Dear Lena,

Consider stripping ammonia from the scrub liquor of a mixed etch exhaust, modelled as 0.05 mol/L ammonium bromide. The symbols $A$, $h=[\mathrm{H^+}]$, $n=[\mathrm{NH_3}]$ and $K_a$ are numerical values in mol/L, and $x$ is the ammonia removed per litre of liquid. I take constant volume and temperature, unit activity coefficients, fast acid--base equilibrium and no other buffer. Ammonia-free gas removes $\mathrm{NH_3}$ alone, at the rate $kn$. The assumed parameters are $\mathrm{p}K_a=$ 9.3 and $k=$ 0.001 s$^{-1}$; the stripping time is 100000 s.

\textbf{Wrong attempt.} Initially each $\mathrm{NH_3}$ formed leaves one $\mathrm{H^+}$, so $n=h$. With $[\mathrm{NH_4^+}]\approx A$ and $\mathrm{OH^-}$ neglected, $h_0=\sqrt{K_aA}$. Now hold the pH constant:
\begin{equation}
h(t)=h_0 \qquad\text{(wrong)}.
\end{equation}
The free fraction of the remaining ammonia is then fixed at $f=K_a/(K_a+h_0)$, and
\begin{equation}
x_{\mathrm{wrong}}=A\left(1-e^{-kft}\right) \qquad\text{(wrong)}.
\end{equation}

\textbf{Symptom.} As $t\to\infty$, this formula removes all the ammonia. The bromide remains at 50000 $\mu$mol/L, but the positive charge is just $h_0=$ 5.01 $\mu$mol/L. Electroneutrality is violated.

\textbf{Faulty line.} It is $h(t)=h_0$. Ammonium that leaves as $\mathrm{NH_3}$ deposits its proton in the liquor, so $h$ rises.

\textbf{Mended derivation.} With $\mathrm{OH^-}$ neglected, charge and nitrogen balances read
\begin{equation}
h+[\mathrm{NH_4^+}]=A,\qquad [\mathrm{NH_4^+}]+n+x=A .
\end{equation}
Their difference is $x=h-n$. For $h\ll A$, $[\mathrm{NH_4^+}]\approx A$ and $n=K_aA/h$, hence
\begin{equation}
x=h-\frac{K_aA}{h}.
\end{equation}
Insert this into $dx/dt=kn$:
\begin{equation}
\left(1+\frac{K_aA}{h^2}\right)\frac{dh}{dt}=\frac{kK_aA}{h}.
\end{equation}
Multiplying by $h$ and integrating from $h_0$ gives
\begin{equation}
\frac{h^2-h_0^2}{2}+K_aA\ln\frac{h}{h_0}=kK_aA\,t .
\end{equation}
With $u=h/h_0$ this is $(u^2-1)/2+\ln u=kt$. For $kt\gg1$, $u$ is large and $\ln u/u^2$ tends to zero, so $u\simeq\sqrt{2kt}$. Since $x=h_0(u-1/u)$,
\begin{equation}
x\simeq\sqrt{2kK_aA\,t},
\end{equation}
provided that $h\ll A$ still holds. Removal slows because the acid it leaves behind lowers $n$.

The constant-pH formula is compared with the implicit law and its late-time square root in the plot of $x$ against stripping time, for $A=$ 0.05 mol/L, $\mathrm{p}K_a=$ 9.3 and $k=$ 0.001 s$^{-1}$. The implicit law starts out close to the constant-pH curve, then bends away below it and joins the square root.

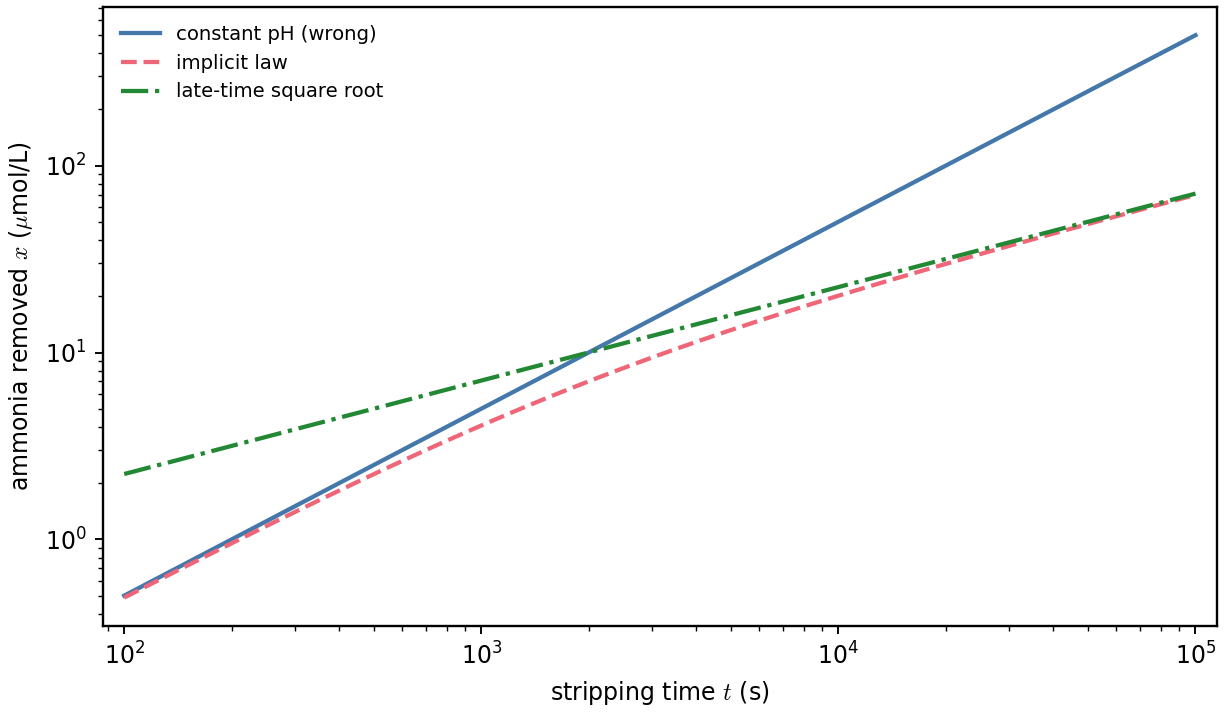

\textbf{Size of the error.} For the model liquor, the implicit law takes the pH from 5.30 to 4.15. The removed ammonia is
\begin{itemize}
\item constant pH (wrong): 498 $\mu$mol/L;
\item implicit law: 69.7 $\mu$mol/L;
\item late-time square root: 70.8 $\mu$mol/L.
\end{itemize}
The constant-pH answer is too large by a factor of 7.15.

The approximation $h\ll A$ holds here: $h/A$ ends at 0.14\,\%. Integrating with $\mathrm{OH^-}$ (assumed $\mathrm{p}K_w=$ 14) and the ammonium loss retained changes the time needed to reach the final $h$ by less than 1\,\%.

Yours,

Martin